# How a temperature-dependent mobility produces velocity saturation

An energy-transport simulator solves for an electron temperature $T_n$ beside the electron density and the potential. Its mobility can then depend on $T_n$ instead of on the local field. This guide derives a mobility law $\mu(T_n)$ whose drift velocity in a uniform field tends to a prescribed saturation velocity $v_s$. It then finds the corresponding $\mu(E)$ and the convergence of a simple solver for the pair of equations.

At each **Predict** line, stop and write down your answer before reading on.

## 1. Premises and conventions

The elementary charge is $q>0$, so an electron carries the charge $-q$. The Boltzmann constant is $k$, the electron density is $n>0$, and the lattice temperature $T_L$ is fixed. The field vector is $\mathbf E$ with magnitude $E\ge 0$, and $v\ge 0$ is the magnitude of the drift velocity. The model rests on these premises:

1. The electron energy density is $w=\tfrac32 nkT_n$. The kinetic energy of the drift motion is left out of $w$.
2. Energy passes to the lattice at the rate $\tfrac32 nk(T_n-T_L)/\tau_w$ per volume, with a constant energy relaxation time $\tau_w>0$.
3. Generation and recombination are absent.
4. The sample is uniform and in a steady state.
5. The mobility is positive and depends on the electron temperature alone, with the value $\mu_0$ at $T_n=T_L$.

With the energy flux $\mathbf S$ and the current density $\mathbf J$, the energy balance under premises 1 to 3 reads

$$
\frac{\partial w}{\partial t}+\nabla\cdot\mathbf S
=\mathbf J\cdot\mathbf E-\frac{3nk}{2}\,\frac{T_n-T_L}{\tau_w}.
$$

**Predict.** Which terms survive in a uniform steady state, and what is the sign of $\mathbf J\cdot\mathbf E$?

The time derivative vanishes because the state is steady. The divergence vanishes because $\mathbf S$ is the same everywhere. The two terms on the right must therefore cancel.

Without gradients of density or temperature, the current is pure drift. Electrons move against the field with velocity $-\mu\mathbf E$. Multiplying by their charge density $-qn$ gives $\mathbf J=qn\mu\mathbf E$. The two minus signs cancel, so $\mathbf J\cdot\mathbf E=qn\mu E^2\ge0$: the field heats the electrons.

Dividing the balance by $n$ leaves the power per electron:

$$
q\mu(T_n)E^2=\frac{3k}{2\tau_w}(T_n-T_L).
\tag{1}
$$

The left side is nonnegative, so $T_n\ge T_L$. Equality holds at $E=0$.

## 2. What must the mobility do in hot electrons?

Equation (1) contains the field, but the drift velocity $v=\mu E$ can take its place. Since $\mu E^2=v^2/\mu$, multiplication of (1) by $\mu/q$ gives

$$
v^2=\frac{3k}{2q\tau_w}\,\mu(T_n)\,(T_n-T_L).
\tag{2}
$$

This relation turns a requirement on velocity into a requirement on mobility.

**Predict.** Suppose that $\mu$ falls as $(T_n-T_L)^{-p}$ at large temperature rise, with $p>0$. Which $p$ gives a finite, nonzero velocity at infinite field?

First check that infinite field means infinite temperature rise. Equation (1) can be written as

$$
\frac{T_n-T_L}{\mu(T_n)}=\frac{2q\tau_w}{3k}E^2 .
$$

For a mobility that is positive, continuous and decreasing, the left side increases continuously from zero without bound. Each field therefore has one temperature, and $T_n\to\infty$ as $E\to\infty$.

By (2), $v^2$ then varies as $(T_n-T_L)^{1-p}$ in the hot limit. There are three cases:

- For $p<1$ the velocity grows without bound.
- For $p>1$ the velocity falls back towards zero.
- For $p=1$ the velocity approaches a finite, nonzero value.

Saturation within this family thus requires $p=1$. A simple law with this tail and with the value $\mu_0$ at $T_n=T_L$ is

$$
\mu(T_n)=\frac{\mu_0}{1+a(T_n-T_L)},\qquad a>0.
\tag{3}
$$

It is positive, continuous and decreasing for $T_n\ge T_L$, as the argument above requires.

## 3. Fixing the coefficient

The coefficient $a$ is still free. Insert (3) into (2):

$$
v^2=\frac{3k\mu_0}{2q\tau_w}\,
\frac{T_n-T_L}{1+a(T_n-T_L)}.
$$

**Predict.** What does the last fraction approach when the temperature rise becomes infinite?

Divide its numerator and denominator by $T_n-T_L$. The denominator becomes $a+1/(T_n-T_L)$, which tends to $a$. The fraction tends to $1/a$, and therefore

$$
\lim_{E\to\infty}v^2=\frac{3k\mu_0}{2q\tau_w a}.
$$

Setting this limit equal to $v_s^2$ determines the coefficient:

$$
a=\frac{3k\mu_0}{2q\tau_w v_s^2}.
\tag{4}
$$

The units confirm the form. The ratio $k/q$ has the unit V/K, $\mu_0$ has m²/(V s), and $\tau_wv_s^2$ has m²/s. Their combination has the unit 1/K, so $a(T_n-T_L)$ is a pure number.

## 4. Solving for the temperature

Two dimensionless variables remove the constants:

$$
y=a(T_n-T_L),\qquad u=\frac{\mu_0E}{v_s}.
$$

Here $y$ is the reduced temperature rise. The reduced field $u$ is the velocity that the low-field mobility would give, measured in units of $v_s$.

**Predict.** What equation connects $y$ and $u$?

Put (3) into (1), and replace $T_n-T_L$ by $y/a$:

$$
\frac{q\mu_0E^2}{1+y}=\frac{3k}{2\tau_w}\,\frac ya .
$$

Multiplication by $2\tau_wa(1+y)/(3k)$ gives

$$
y(1+y)=\frac{2q\tau_wa}{3k}\,\mu_0E^2 .
$$

Equation (4) says that $2q\tau_wa/(3k)=\mu_0/v_s^2$. The right side is therefore $\mu_0^2E^2/v_s^2$, and

$$
y^2+y-u^2=0.
\tag{5}
$$

The quadratic formula gives

$$
y=\frac{-1\pm\sqrt{1+4u^2}}{2}.
$$

**Predict.** Which sign belongs to the physical solution?

Section 1 showed that $T_n\ge T_L$, hence $y\ge0$. The lower sign gives $y\le-1$ and is excluded. The upper sign gives $y\ge0$, because the square root is at least 1. Thus

$$
T_n=T_L+\frac{\sqrt{1+4u^2}-1}{2a}.
\tag{6}
$$

## 5. The field-dependent mobility

The mobility law needs $1+y$. Adding 1 to the physical root gives

$$
1+y=\frac{1+\sqrt{1+4u^2}}{2}.
$$

Division of $\mu_0$ by this expression yields the result:

$$
\boxed{\;
\mu(E)=\frac{2\mu_0}{1+\sqrt{1+4(\mu_0E/v_s)^2}}
\;}
\tag{7}
$$

No expansion in the field was made. Under the stated premises, (7) holds for every $E\ge0$.

The velocity follows from $v=\mu E$:

$$
\frac{v}{v_s}=\frac{2u}{1+\sqrt{1+4u^2}}.
\tag{8}
$$

**Predict.** Does the velocity reach $v_s$ at a finite field, pass above it, or approach it from below?

Use (2) with (3) and (4). The constants combine into

$$
\frac{v^2}{v_s^2}=\frac{y}{1+y}.
\tag{9}
$$

For finite $y\ge0$ the right side is less than 1. It increases with $y$, and $y$ increases with $u$. The velocity therefore rises steadily and stays below $v_s$ at every finite field.

The slope can also be found directly. With $s=\sqrt{1+4u^2}$, differentiation of (8) gives

$$
\frac{d}{du}\left(\frac{v}{v_s}\right)
=\frac{2}{1+s}-\frac{8u^2}{s(1+s)^2}.
$$

Since $4u^2=(s-1)(s+1)$, the second term equals $2(s-1)/[s(1+s)]$. Subtraction leaves

$$
\frac{d}{du}\left(\frac{v}{v_s}\right)=\frac{2}{s(1+s)}>0.
$$

## 6. Reading the two limits

**Predict.** Does the first correction to the low-field mobility depend on $E$ or on $E^2$?

For small $u$, $\sqrt{1+4u^2}=1+2u^2+O(u^4)$. Equation (7) then gives

$$
\mu(E)=\mu_0\left[1-u^2+O(u^4)\right].
$$

The first correction is quadratic. The physical chain is visible in (5): the heating power starts as $E^2$, so the temperature rise does too, and the mobility responds linearly to that rise.

For large $u$, multiply the numerator and denominator of (8) by $\sqrt{1+4u^2}-1$. The denominator becomes $4u^2$, so

$$
\frac{v}{v_s}=\frac{\sqrt{1+4u^2}-1}{2u}
=\sqrt{1+\frac{1}{4u^2}}-\frac1{2u}
=1-\frac1{2u}+O(u^{-2}).
$$

This proves $v\to v_s$ and gives the leading distance from saturation, which falls as $1/E$.

The gap between the full velocity and its two limiting laws is widest at $u=1$, where those laws meet and $v$ is only 0.618 of $v_s$. The plot shows (8) against the reduced field, together with the smaller of the low-field velocity $\mu_0E$ and the saturation velocity $v_s$, all in units of $v_s$. On the high-field side the curve closes the gap slowly, as the $1/E$ law requires.

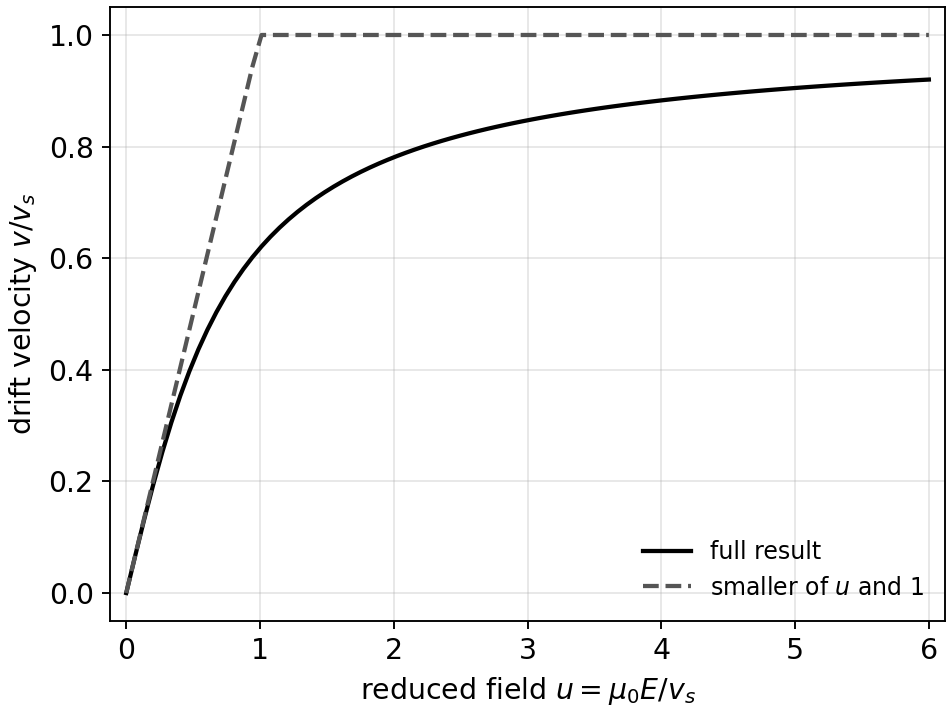

The inverse relation answers a design question: what field produces a chosen fraction $f=v/v_s$, with $0\le f<1$? From (9), $y=f^2/(1-f^2)$ and $1+y=1/(1-f^2)$. Since $u^2=y(1+y)$,

$$
E=\frac{v_s}{\mu_0}\,\frac{f}{1-f^2}.
\tag{10}
$$

For half the saturation velocity, $u=2/3$.

## 7. Where did the relaxation time go?

**Predict.** If $\tau_w$ is doubled and $a$ is recalculated from (4), what happens to $\mu(E)$ and to $T_n$?

Equation (7) contains no $\tau_w$, so $\mu(E)$ is unchanged. The coefficient $a$ is halved. By (6), the temperature rise at the same field doubles. A stationary, uniform velocity-field curve therefore cannot determine $\tau_w$ in this model.

The cancellation requires the same relaxation time in both places. Suppose instead that $a$ is computed with $\tau_w$, while the energy equation uses $r\tau_w$ with $r>0$. The heating term in (5) is then multiplied by $r$:

$$
y(1+y)=ru^2 .
$$

The velocity is still $v=\mu_0E/(1+y)$, so

$$
\frac v{v_s}=\frac{2u}{1+\sqrt{1+4ru^2}}
\longrightarrow \frac1{\sqrt r}
\qquad (u\to\infty).
$$

A relaxation time four times too long in the energy equation halves the saturation velocity. A test simulation of a uniform bar exposes this inconsistency through its high-field limit.

## 8. A lagged solver for mobility and temperature

A decoupled solver can hold the mobility at its previous value while it updates the temperature. For the uniform bar at fixed field, with iteration index $j$, this gives

$$
y_{j+1}=\frac{u^2}{1+y_j},\qquad y_0\ge0.
\tag{11}
$$

Its fixed point satisfies (5). Call that physical solution $y_*$, and define the error $\delta_j=y_j-y_*$.

**Predict.** If the present temperature is too high, will the next one be too high or too low?

A temperature that is too high gives too small a mobility. The heating power is then too small, and the next temperature is too low. The algebra supplies the factor. With $u^2=y_*(1+y_*)$,

$$
\delta_{j+1}
=\frac{y_*(1+y_*)}{1+y_j}-y_*
=-\frac{y_*}{1+y_j}\,\delta_j .
\tag{12}
$$

The error alternates in sign when $u>0$. A single step can enlarge it: from $y_0=0$ the factor is $-y_*$, whose magnitude exceeds 1 if $y_*>1$.

**Predict.** Does this possible first overshoot prevent convergence?

Apply (12) twice. The two minus signs cancel:

$$
\delta_{j+2}=\frac{y_*^2}{(1+y_j)(1+y_{j+1})}\,\delta_j .
$$

By (11), $(1+y_j)y_{j+1}=u^2=y_*+y_*^2$. The denominator is therefore $1+y_j+y_*+y_*^2$, and

$$
\delta_{j+2}
=\frac{y_*^2}{1+y_j+y_*+y_*^2}\,\delta_j .
\tag{13}
$$

Since $y_j\ge0$, this factor is at most $y_*^2/(1+y_*+y_*^2)$, which is a fixed number below 1. The even-numbered errors shrink to zero, and so do the odd-numbered ones. The iteration converges from every nonnegative starting value.

Near convergence, $y_j$ approaches $y_*$ in (12). The single-step factor becomes

$$
-\frac{y_*}{1+y_*}=-\left(\frac v{v_s}\right)^2
$$

by (9). The same quantity that measures velocity saturation also sets the convergence rate. As $v$ approaches $v_s$, the magnitude of the factor approaches 1 and the lagged iteration slows down.

## 9. Numerical illustration: a 4H-SiC-type electron model

Consider a uniform n-type model bar for 4H-SiC device simulation, with a lattice temperature of 300 K and a field of 10⁵ V/cm. The assumed model parameters are a low-field mobility of 500 cm²/(V s), a saturation velocity of 2 × 10⁷ cm/s and an energy relaxation time of 0.1 ps. The results below belong to this model.

**Predict.** Compare $\mu_0E$ with $v_s$. Is the low-field law $v=\mu_0E$ still usable?

The reduced field is $u=$ 2.50. The low-field law would therefore exceed the prescribed saturation velocity, and the full expression is needed.

**Step 1: coefficient.** Equation (4) gives $a=$ 0.00162 K⁻¹.

**Step 2: temperature.** The positive root of (5) is $y=$ 2.05. Division by $a$ gives a temperature rise of 1270 K, so $T_n=$ 1568 K.

**Step 3: mobility.** Equation (7) gives $\mu=$ 164 cm²/(V s).

**Step 4: velocity.** Multiplication by the field gives $v=$ 1.64 × 10⁷ cm/s, which is the fraction 0.820 of $v_s$.

**Step 5: energy check.** The field supplies $qvE=$ 1.64 eV/ps to each electron. The relaxation term removes 1.64 eV/ps, so the balance closes.

**Step 6: approach to saturation.** By (10), nine tenths of $v_s$ requires a field of 1.89 × 10⁵ V/cm.

**Step 7: solver.** Near convergence, each lagged step at the original field multiplies the temperature error by −0.672. Reducing its magnitude by a factor of ten takes 5.8 steps according to this asymptotic rate.